THIN-FILM LIMIT OF THE DENSITY-GRADIENT MODEL: MARGIN COMMENTS

1. Beside "the density-gradient equation"

A flat film fills 0 < x < t. The band edge U is constant inside it, m is the electron mass for motion along x, and N_c is the effective density of states of one parabolic valley. Electrons obey Boltzmann statistics and are in equilibrium, so the chemical potential μ has one value throughout the film. The model reads

μ = U + kT ln(n/N_c) + Q,
Q = −(ħ²/(2rm)) (√n)″/√n,
n(0) = n(t) = 0.

Primes are derivatives along x, and r is a positive number that sets the strength of the quantum term. Q is an energy.

2. Beside "confinement shift"

The phrase needs a definition, because n varies across the film and the term kT ln(n/N_c) varies with it. Let n̄ be the mean density over the thickness, and let

n* = N_c exp((μ − U)/kT)

be the density that the same μ would give with Q left out. The shift Δ is defined by

n̄ = n* exp(−Δ/kT), or equally μ = U + kT ln(n̄/N_c) + Δ.

Thus Δ is the rise in μ that keeps the mean density unchanged when the quantum term and its wall conditions are switched on.

The yardstick is the first level of a well with impenetrable walls,

E₁ = π²ħ²/(2mt²).

The result under comment says that Δ/(E₁/r) → 1 as t → 0 with T, m and r fixed.

3. Beside "the high-temperature value r = 3"

The value can be fixed with a harmonic oscillator, U(x) = mω²x²/2. Put y = ħω/kT and q = U(x)/kT. The thermal density of the Schrödinger oscillator, divided by its classical prefactor, has the logarithm

½ ln(y/sinh y) − (2q/y) tanh(y/2) = −q − (y²/12)(1 − q) + terms of order y⁴.

In the density-gradient equation, put the classical profile √n ∝ exp(−U/(2kT)) into Q. This gives

Q = (ħ²/(2rm)) [U″/(2kT) − U′²/(4(kT)²)],

and hence −Q/kT = −(y²/(4r))(1 − q). The two corrections agree for every q when 4r = 12, so r = 3.

The matching used a smooth potential and y → 0, which means level spacings small compared with kT. The thin-film limit takes E₁/kT → ∞. The value r = 3 is therefore carried into a regime that its derivation does not cover, and the factor 1/3 in the result is the consequence.

4. Beside the worked example: A WRONG ATTEMPT

The following four lines lead to a wrong answer. They concern a model silicon film of thickness 2 nm at 300 K, represented by one valley with an assumed mass m of 0.9 free-electron masses across the film. All energies below are results of this model.

W1. Take √n = A sin(πx/t). It vanishes at both walls, and it gives Q = E₁/r at every x.

W2. Here E₁ is 104 meV, so with r = 3 the quantum term is 34.8 meV.

W3. The film is only 2 nm thick, hence very thin, so the variation of kT ln n across it may be dropped and Δ = E₁/r.

W4. Wrong answer: Δ = 34.8 meV and n̄/n* = 0.260. The attempt adds that the model supplies one third of the true confinement shift in this film.

5. Beside W4: the symptom

Put the sine profile back into the equation it is meant to solve. The right-hand side becomes

U + E₁/r + kT ln(A²/N_c) + kT ln sin²(πx/t).

This should be the constant μ. Between the centre, x = t/2, and the quarter point, x = t/4, the factor sin² falls from 1 to 1/2. The supposed constant falls by kT ln 2, which is 17.9 meV. That is 51.5 % of the shift the attempt claims to have found. A chemical potential that varies inside a film in equilibrium contradicts the starting premise.

6. Beside W3: the faulty line

W1 is a correct statement about the sine, and W2 is arithmetic. The fault is in W3. "Very thin" was judged from the thickness in nanometres, with no second length or energy for comparison. The equation contains two energies that compete to shape the profile: E₁/r, which favours the sine, and kT, which favours a uniform density. Their ratio is

g = E₁/(rkT),

and the limit requires g ≫ 1, that is, E₁ ≫ rkT. In this film g = 1.35. It is below 2, so the condition fails. Comparing E₁ with kT alone would hide this, since that ratio is r times larger.

7. Beside "it follows that": the mended derivation

Let b = ħ²/(2rm) and φ = √(n/(n̄t)). Then ∫φ² dx = 1, with integrals from 0 to t, and tφ² = n/n̄. The definition of Δ turns the model into

−bφ″ + kT φ ln(tφ²) = Δφ. (A)

Multiply by φ and integrate by parts. The boundary terms vanish because φ does, and

Δ = J[φ], where J[φ] = b∫φ′² dx + kT∫φ² ln(tφ²) dx. (B)

The first term is the cost of curvature. The second is the cost of a non-uniform density, and it is what W3 dropped.

Lower bound. A normalised function that vanishes at both walls has ∫φ′² dx ≥ π²/t², so the first term of J is at least E₁/r. For the second, use z ln z ≥ z − 1 with z = tφ². Its integral is at least kT(1 − 1) = 0, and equality would need a uniform density, which the walls forbid. Hence Δ > E₁/r.

Upper bound. Let s = √(2/t) sin(πx/t), and write s = φf, where φ is the positive solution of (A). Then

s′² = φ²f′² + φ′(φf²)′.

Integrate the last term by parts. Both s and φ leave the walls with nonzero slope, so f stays finite there and the boundary term vanishes. Replacing −bφ″ by means of (A) gives

J[s] = Δ + b∫φ²f′² dx + kT∫s² ln(s²/φ²) dx.

The second term on the right is not negative. Neither is the third, by the same inequality with z = s²/φ² and weight φ². Hence Δ ≤ J[s].

Value of J[s]. The curvature term is E₁/r. The other term is kT times the mean of 2 sin²θ ln(2 sin²θ) over 0 < θ < π. From the Fourier series

ln sin²θ = −2 ln 2 − 2 Σ cos(2kθ)/k, with k = 1, 2, 3, … in the sum,

and 2 sin²θ = 1 − cos 2θ, the mean of 2 sin²θ ln sin²θ is 1 − 2 ln 2. Adding ln 2 gives 1 − ln 2. Therefore

E₁/r < Δ ≤ E₁/r + (1 − ln 2) kT. (C)

Dividing by E₁/r,

0 < Δ/(E₁/r) − 1 ≤ (1 − ln 2) rkT/E₁. (D)

As t → 0 the right-hand side goes to zero as t², which proves the limit. The same line displays its condition, E₁ ≫ rkT, and shows that the limiting formula lies below the model's own shift at every finite thickness.

8. Beside "the logarithm diverges at the walls"

The term kT ln n tends to −∞ at each wall, so it may seem that no thickness is small enough to let it be dropped. In (B) the logarithm carries the weight φ², and φ² ln(tφ²) → 0 where φ → 0. The integral stays finite. For the sine it equals 1 − ln 2, whatever the thickness. The limit is thus a statement about Δ, and it does not require kT ln n to be small at each point.

9. Beside "for finite thickness, solve numerically"

One integration can be done by hand. Let n_max = n* exp(−p) be the density at the centre, u = √(n/n_max), and L = √(b/kT). With ξ = x/L the model becomes

d²u/dξ² = u(ln u² − p).

Multiply by 2 du/dξ and integrate from the centre, where u = 1 and du/dξ = 0:

(du/dξ)² = G(u), G(u) = (1 + p)(1 − u²) + u² ln u².

At a wall G(0) = 1 + p. At the centre the curvature of u cannot be positive, so p ≥ 0 and the slope at the wall is nonzero, as used in comment 7.

Half the film corresponds to u running from 0 to 1. Since t/L = π/√g,

π/(2√g) = ∫₀¹ du/√G(u). (E)

This fixes p. The mean of u² over the film is

M = ∫₀¹ u² du/√G(u) ÷ ∫₀¹ du/√G(u),

and n̄ = M n_max gives

Δ = kT (p − ln M). (F)

The substitution u = cos θ removes the inverse-square-root singularity at u = 1.

For the film of comment 4, (E) gives p = 1.02, and (F) gives Δ = 42.2 meV. The bounds (C) are 34.8 meV and 42.8 meV, and the solution lies between them.

The model's shift pulls away from E₁/r as the film thickens, and the ratio Δ/(E₁/r) climbs from close to 1 at the thin end to 1.71 at 4 nm. It is plotted against t with the upper bound (C), also divided by E₁/r, for T = 300 K, r = 3 and the assumed mass of 0.9 free-electron masses. The solution stays between the limit and the bound over the whole range shown.

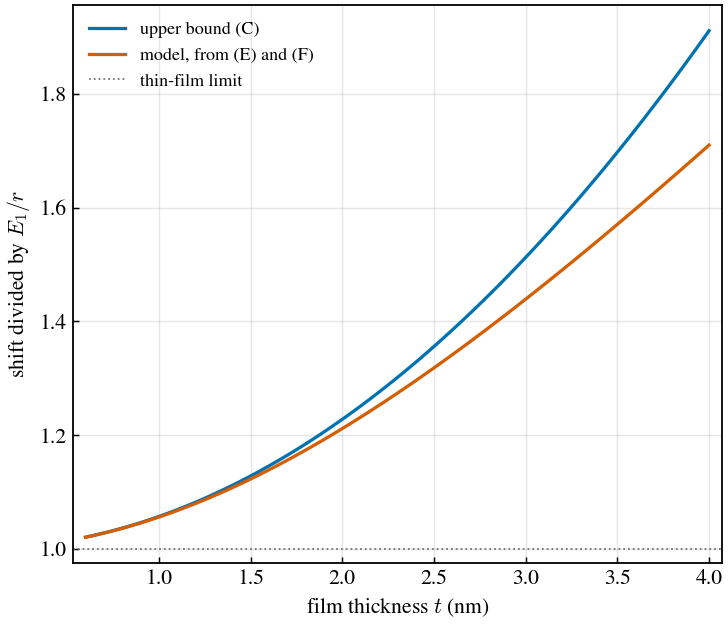

10. Beside "one third of the true ground energy"

Two quantities are easily confused here: the true ground energy E₁ and the true shift at fixed mean density. For Schrödinger levels j²E₁ with Boltzmann occupation,

n̄ = n* (λ/t) Σ exp(−j²E₁/kT), λ = h/√(2πmkT),

with the sum over j = 1, 2, 3, … The factor λ/t appears because each level contributes states per area, while N_c counts states per volume. The true shift, in the sense of comment 2, is

Δ_S = −kT ln[(λ/t) Σ exp(−j²E₁/kT)].

As t → 0 the first level dominates the sum and Δ_S = E₁ + kT ln(t/λ) up to vanishing terms. The logarithm grows more slowly than 1/t², so Δ_S/E₁ → 1. With r = 3, both Δ/E₁ and Δ/Δ_S therefore tend to 1/3.

In the film of comment 4 neither ratio has reached that value. Here Δ_S is 83.3 meV, Δ/E₁ is 0.404, and Δ/Δ_S is 0.507. The "one third" added in W4 is wrong for this film.

11. Beside the answer: the size of the error

At 2 nm and 300 K:

Shift claimed in W4: 34.8 meV
Shift from (E) and (F): 42.2 meV
Shortfall of the claim: 7.37 meV, or 17.5 % of the model's shift
Mean density n̄/n* claimed: 0.260
Mean density n̄/n* from the solution: 0.196
Factor by which the claim overstates the density at given μ: 1.33

The density error is exponential in the energy error, through exp(−Δ/kT).

The same calculation at three thicknesses, with mass, temperature and r unchanged:

t = 1 nm: g = 5.39, shortfall 5.29 %, Δ/Δ_S = 0.388
t = 2 nm: g = 1.35, shortfall 17.5 %, Δ/Δ_S = 0.507
t = 4 nm: g = 0.337, shortfall 41.5 %, Δ/Δ_S = 0.688

Down the list the shortfall grows and Δ/Δ_S moves away from 1/3.

12. Beside "very thin": a test to write in its place

Bound (D) turns the phrase into a number. To keep Δ within a fraction η above E₁/r, it suffices that

(1 − ln 2) rkT/E₁ ≤ η,

or, solved for the thickness,

t ≤ πħ √(η/(2(1 − ln 2) r m kT)).

For η = 5 %, with the assumed mass, r = 3 and 300 K, this thickness is 0.937 nm. The film of 2 nm is thicker, so the criterion does not admit the shortcut W3. For that film Δ comes from (E) and (F).